# Fractional-order desorption from Au islands on SiO$_2$

## Problem

A model SiO$_2$ surface carries identical Au islands. I heat it in vacuum at a constant rate and record the rate at which atoms leave. I compare two island shapes: a flat disc, one atomic layer high, that loses atoms from its edge, and a hemispherical cap that loses atoms from its curved surface.

| Quantity | Value | Status |
|---|---|---|
| Islands per support area, $M$ | 10¹¹ cm$^{-2}$ | given |
| Initial island radius, $R_0$ | 5 nm | given |
| Starting temperature, $T_0$ | 600 K | given |
| Heating rate, $\beta$ | 1 K/s | given |
| Desorption energy, $E$ | 3 eV | assumed |
| Attempt frequency, $\nu$ | 10¹³ s$^{-1}$ | assumed |
| Layer thickness, $a$ | 0.25 nm | assumed |
| Volume per atom, $\Omega$ | 0.017 nm$^3$ | assumed |

I use the same $E$ and $\nu$ for both shapes, so that geometry is the difference between the two runs. The temperatures and rates below belong to this model.

My premises are:

- The number of islands stays fixed until they vanish together, and each island keeps its shape.
- Islands neither merge nor exchange atoms, and no desorbed atom returns.
- Each exposed atom leaves with frequency $\nu e^{-E/k_BT}$, whatever the island radius.
- The exposed atoms fill a shell of volume $aS$, where $S$ is the emitting area. For the disc, $S$ is the area of the rim.

I want:

1. the rate law for each shape;
2. the temperature $T_v$ at which the islands vanish;
3. the coverage and temperature at the desorption peak, and the peak rate;
4. the shift of these temperatures when the initial radius is 10 nm at the same $M$.

## Solution

### 1. From geometry to the rate law

Coverage $\theta$ here means Au atoms in islands per unit support area, in cm$^{-2}$. I write the volume of one island as $V=CR^d$:

- disc: $d=2$, $C=\pi a$, $S=2\pi Ra$;
- cap: $d=3$, $C=2\pi/3$, $S=2\pi R^2$.

In both cases $S=dV/dR=dCR^{d-1}$. The coverage is $\theta=MCR^d/\Omega$, and the number of exposed atoms per island is $aS/\Omega$. Therefore

$$
-\frac{d\theta}{dt}=\frac{MaS}{\Omega}\,\nu e^{-E/k_BT}
=K(T)\,\theta^n,\qquad n=1-\frac1d,
$$

with

$$
K(T)=A e^{-E/k_BT},\qquad
A=d\,a\nu\left(\frac{MC}{\Omega}\right)^{1/d}
=\frac{d\,a\nu\,\theta_0^{1/d}}{R_0}.
$$

The disc has $n=1/2$ and the cap has $n=2/3$. The unit of $A$ is cm$^{-2/d}$ s$^{-1}$, so $A\theta^n$ has the unit cm$^{-2}$ s$^{-1}$.

The initial coverages are

- disc: $\theta_0=M\pi aR_0^2/\Omega=$ 1.15 × 10¹⁴ cm$^{-2}$;
- cap: $\theta_0=2\pi MR_0^3/(3\Omega)=$ 1.54 × 10¹⁵ cm$^{-2}$.

### 2. Why the layer vanishes at a finite temperature

For any $0<n<1$ I separate variables and use $dt=dT/\beta$:

$$
\theta_0^{1-n}-\theta^{1-n}
=\frac{(1-n)A}{\beta}\,I(T),\qquad
I(T)=\int_{T_0}^{T}e^{-E/k_BT'}\,dT'.
$$

The integrand is positive and grows with $T'$, so $I(T)$ grows without bound. It reaches the value that makes $\theta=0$ at a finite $T_v$. After that $\theta$ stays zero. For $n=1$ the same separation gives $\ln(\theta_0/\theta)=AI/\beta$, which leaves $\theta>0$ at every finite temperature.

To evaluate $I$, I set $x=E/(k_BT)$ and $x_0=E/(k_BT_0)$. The substitution $E/(k_BT')=x+u$ gives

$$
I=\frac{E}{k_B}\frac{e^{-x}}{x^2}\,g(x),\qquad
g(x)=\int_0^{x_0-x}\frac{e^{-u}}{(1+u/x)^2}\,du .
$$

With $E_2(x)=\int_1^\infty e^{-xs}s^{-2}ds$ this is also

$$
g(x)=x^2e^x\left[\frac{E_2(x)}{x}-\frac{E_2(x_0)}{x_0}\right].
$$

Since $1-2u/x\le(1+u/x)^{-2}\le1$ for $u\ge0$,

$$
1-\frac2x-e^{-(x_0-x)}<g(x)<1 .
$$

Thus $g\to1$ when both $x$ and $x_0-x$ become large. Leading order below means $g=1$.

For the islands, $\theta^{1-n}=\theta^{1/d}$ is proportional to $R$. The integrated law becomes

$$
\frac{R}{R_0}=1-\Lambda\frac{e^{-x}}{x^2}g(x),\qquad
\Lambda=\frac{E\,a\nu}{k_B\beta R_0}.
$$

The units of $\Lambda$ cancel: $E/k_B$ is in K, $a\nu$ in nm/s and $\beta R_0$ in K nm/s. Its value is 1.74 × 10¹⁶. Neither $d$ nor $C$ appears in this equation, so discs and caps of equal $R_0$ shrink along the same curve $R(T)$ and vanish together. Setting $R=0$ and solving with $g$ kept gives

$$x^2e^x=\Lambda g(x),$$

hence $x_v=$ 30.50 and $T_v=E/(k_Bx_v)=$ 1141 K.

### 3. The coverage at the peak

The desorption rate is $r=K\theta^n$. Its logarithmic slope is

$$
\frac{d\ln r}{dT}=\frac{E}{k_BT^2}-\frac{nA}{\beta}e^{-E/k_BT}\theta^{n-1}.
$$

The first term falls with $T$. The subtracted term rises, because the exponential grows and $\theta^{n-1}$ grows as $\theta$ falls. The slope can therefore cross zero at most once. It is positive at $T_0$ for the given data and tends to $-\infty$ at $T_v$, so each run has one peak. There

$$
\theta_p^{1-n}=\frac{nA}{\beta}\frac{E}{k_B}\frac{e^{-x_p}}{x_p^2}.
$$

The integrated law at the same temperature reads

$$
\theta_0^{1-n}-\theta_p^{1-n}
=\frac{(1-n)A}{\beta}\frac{E}{k_B}\frac{e^{-x_p}}{x_p^2}\,g(x_p).
$$

I divide the second equation by the first and solve for the coverage ratio:

$$
\left(\frac{\theta_p}{\theta_0}\right)^{1-n}
=\frac{n}{n+(1-n)g(x_p)}.
$$

At leading order the right side is $n$, and

$$
\boxed{\theta_p=\theta_0\,n^{1/(1-n)}}
$$

This gives $\theta_0/4$ for the discs and $8\theta_0/27$ for the caps. In terms of radius, the peak comes at $R_0/2$ for the discs and at $2R_0/3$ for the caps. Because $g<1$, the coverage with $g$ kept lies above the leading-order value.

### 4. The peak temperature and rate

For the islands the peak condition is

$$
\frac{R_p}{R_0}=(d-1)\Lambda\frac{e^{-x_p}}{x_p^2},
\qquad
\frac{R_p}{R_0}=\frac{d-1}{d-1+g(x_p)} .
$$

Equating the two expressions gives

$$
x_p^2e^{x_p}=\Lambda\,[d-1+g(x_p)].
$$

At leading order the bracket is $d$. Taking the square root and halving gives $(x_p/2)e^{x_p/2}=\sqrt{d\Lambda}/2$, so

$$
x_p=2W\!\left(\tfrac12\sqrt{d\Lambda}\right),
\qquad T_p=\frac{E}{k_Bx_p},
$$

where $W$ is the principal branch of the Lambert function, defined by $W(z)e^{W(z)}=z$.

For the peak rate I put the peak condition back into $r=K\theta^n$:

$$
r_p=\frac{\beta E\,\theta_p}{n\,k_BT_p^2}.
$$

The units are (K/s)(cm$^{-2}$)/K, which is cm$^{-2}$ s$^{-1}$.

| Quantity | Discs, $n=1/2$ | Caps, $n=2/3$ |
|---|---|---|
| $T_p$, leading order | 1116 K | 1102 K |
| $T_p$, with $g$ kept | 1117 K | 1103 K |
| $g(x_p)$ | 0.941 | 0.942 |
| $\theta_p/\theta_0$, leading order | 0.250 | 0.296 |
| $\theta_p/\theta_0$, with $g$ kept | 0.265 | 0.314 |
| $\theta_p$, with $g$ kept | 3.06 × 10¹³ cm$^{-2}$ | 4.84 × 10¹⁴ cm$^{-2}$ |
| $r_p$, with $g$ kept | 1.71 × 10¹² cm$^{-2}$ s$^{-1}$ | 2.08 × 10¹³ cm$^{-2}$ s$^{-1}$ |

Keeping $g$ raises the peak coverage by 6.13 % for the discs and by 6.03 % for the caps.

The caps peak at the lower temperature although both shapes follow the same $R(T)$. Their emitting area falls as $R^2$, while the rim area of the discs falls as $R$. The loss of area therefore overtakes the growth of the exponential earlier for the caps.

The end of the trace also depends on the shape. Close to $T_v$ the radius is proportional to $T_v-T$, and $r$ is proportional to $e^{-E/k_BT}R^{d-1}$. The disc signal meets zero with a finite slope. The cap signal falls as $(T_v-T)^2$ and meets zero with zero slope.

The caps peak earlier and fade out gently, whereas the discs peak later and drop steeply to zero at the same $T_v$. The plot shows both rates with $g$ kept, each divided by its own peak rate, for $R_0=$ 5 nm, $\beta=$ 1 K/s and $E=$ 3 eV.

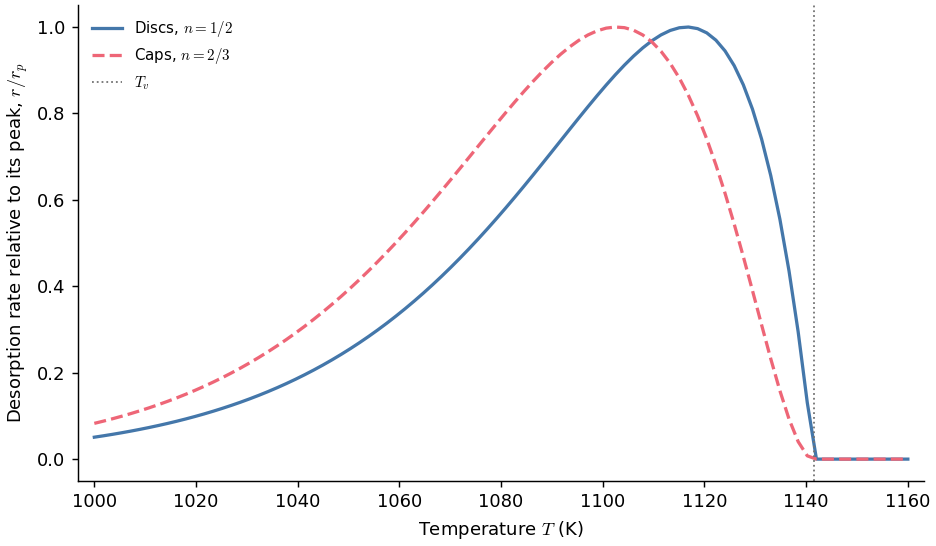

### 5. Starting with larger islands

Changing $R_0$ from 5 nm to 10 nm at fixed $M$ divides $\Lambda$ by 2. At leading order, $x^2e^x=d\Lambda$ then requires a smaller $x$ and a higher temperature. Solving again with $g$ kept gives:

| Temperature | Initial radius 5 nm | Initial radius 10 nm | Shift |
|---|---|---|---|
| Cap peak | 1103 K | 1126 K | 23.2 K |
| Disc peak | 1117 K | 1140 K | 23.8 K |
| Vanishing, both shapes | 1141 K | 1166 K | 24.9 K |

The leading-order fractions $1/4$ and $8/27$ do not change, since they contain $n$ and no radius. The initial size moves the peak in temperature, while the order $n$ sets the fraction of atoms still in the islands when the peak arrives.